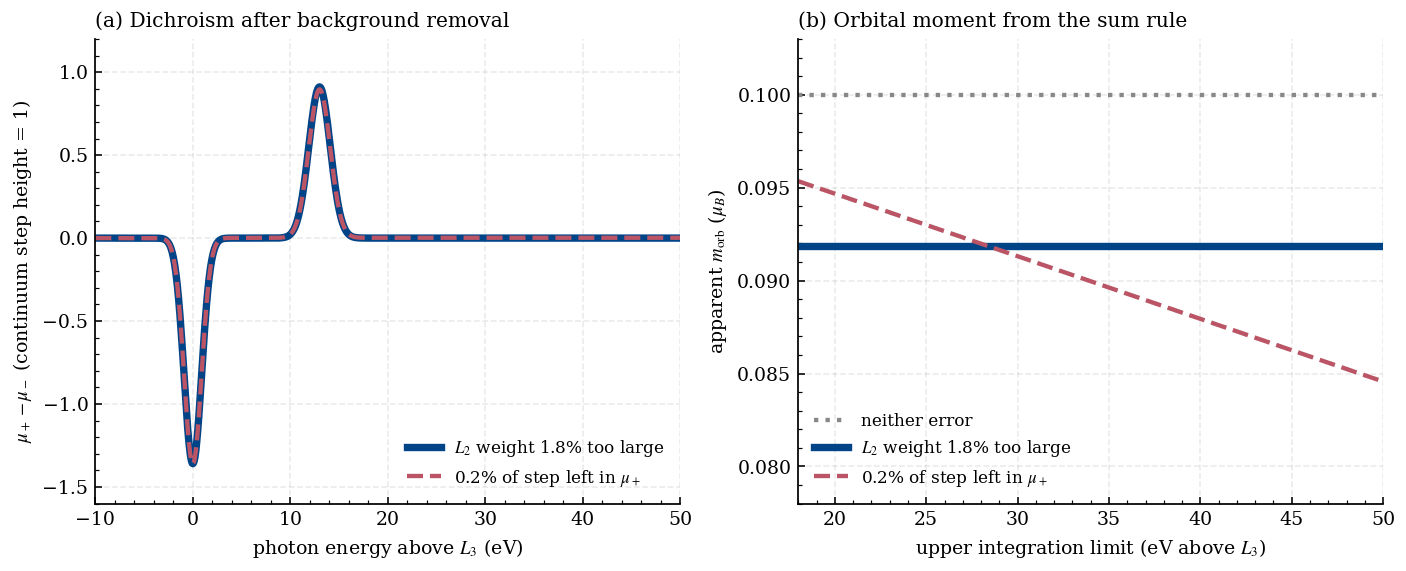

The spectra behind these curves are synthetic: Gaussian $L_3$ and $L_2$ lines with iron-like parameters, built to carry an orbital moment of $0.100\,\mu_B$. The sum rule recovers it from

$$m_{\rm orb}=-\frac{4qn}{3r},$$

where $q$ and $r$ are the areas under $\mu_+-\mu_-$ and $\mu_++\mu_-$, integrated from $-10$ eV to a chosen upper limit. Here $\mu_\pm$ are the absorption spectra for the two photon helicities after background removal, and $n=3.5$ is the number of 3d holes.

A colleague analyses one such data set, using the upper limit at which the blue and dashed lines in panel (b) cross. The moment comes out too low. Two explanations are on the table:

- **Weight error:** the $L_2$ line counts 1.8% too much in both helicities, because a photon-energy prefactor was left uncorrected.
- **Step residue:** 0.2% of the continuum step was left in $\mu_+$ alone.

The data extend to 50 eV. Suppose that noise hides any change, or any difference between the two predictions, smaller than 3% of the quantity being examined. Which plan can decide between the explanations?

**A.** Keep the upper limit and compute the ratio $m_{\rm orb}/m_{\rm spin}$ of orbital to spin moment, in which $n$ and $r$ cancel.

**B.** Compute $m_{\rm orb}$ at 26 and 31 eV, one limit on each side of the crossing, and compare the two values.

**C.** Compute $m_{\rm orb}$ at 20 and 45 eV and compare the two values.

**D.** Keep the upper limit, remove a step 5% higher from both spectra, and see how strongly $m_{\rm orb}$ responds.

---

**Answer: C**

The two errors differ in where they stop adding area. A wrong $L_2$ weight acts only within the $L_2$ line. Once the integral has passed that line, the damage is complete, and the blue line in (b) is level. A step residue continues beyond the edges, so every further electronvolt adds the same small area to $q$. Since $q$ is negative, this positive addition shrinks it.

Read the two ends of the dashed line in (b). It falls by about $0.011\,\mu_B$ over 32 eV, or $0.00034\,\mu_B$ per eV. Between 20 and 45 eV, the step residue therefore predicts a drop of

$$25\times0.00034\approx0.0085\,\mu_B,$$

about 9% of the moment at the crossing. The weight error predicts no change. That difference is three times the noise threshold.

The slope also measures the residue. With $r\approx28$ eV, the prefactor $4n/(3r)$ is $1/6$ per eV, so a residual fraction $\eta$ of the step gives a slope of about $-\eta/6$ in $\mu_B$ per eV. The slope just read gives $\eta\approx6\times0.00034=0.002$, the 0.2% that was left in.

**Why the others fail**

**A.** The ratio removes errors that rescale both moments together, but these two errors change $q$ itself. At the crossing, the weight error gives a ratio of 0.0457 and the step residue gives 0.0456, where the correct value is 0.0500. Both explanations predict nearly the same wrong answer, with a difference far below 3%.

**B.** The principle is right, but the lever arm is too short. Over 5 eV the dashed line falls by only $5\times0.00034=0.0017\,\mu_B$, less than 2% of the moment. Straddling the crossing brings no advantage: the test looks for a change along one line, and that change depends only on the distance between the limits.

**D.** Removing the same extra step from both spectra leaves $\mu_+-\mu_-$ untouched. Only $r$ shrinks, and it is nearly the same under both explanations. Either way, $m_{\rm orb}$ rises by about 9%. The response is large, but it carries no information about which error is present.

**Taking the plan further**

Beyond these two explanations, a drift in $m_{\rm orb}$ can enter through $r$ as well as $q$. If 5% of the step stayed in both spectra, $r$ would grow with the limit and $m_{\rm orb}$ would fall by about 8% between 20 and 45 eV. So plot $q$ itself. An equal residue in both spectra leaves it level; 0.2% in $\mu_+$ alone raises it by 0.002 eV per eV.

A drift in $q$ shows that the difference spectrum does not return to zero above the edges. The cause could still be a constant offset in $\mu_+$, already present before $L_3$. Since the true moment is known here, and with it the true $q=-0.600$ eV, a backward extrapolation can separate these cases.

Two thirds of the step rises at 0 eV and one third at 13 eV, so its residue accumulates as if it had started at the weighted mean, $13/3\approx4.3$ eV. At the left end of the dashed line, 18 eV, $q$ is $-0.573$ eV. Continued back by 13.7 eV, it falls by $13.7\times0.002\approx0.027$ eV and meets the true value. A constant offset would instead extrapolate to that value at $-10$ eV, where the integration begins.

The same construction handles a data set containing both original errors. The slope of $q$ gives the step residue, and its extrapolated value at 4.3 eV is free of that residue. If this value lies near $-0.55$ eV, which belongs to the blue level, instead of $-0.60$ eV, the weight error is there as well.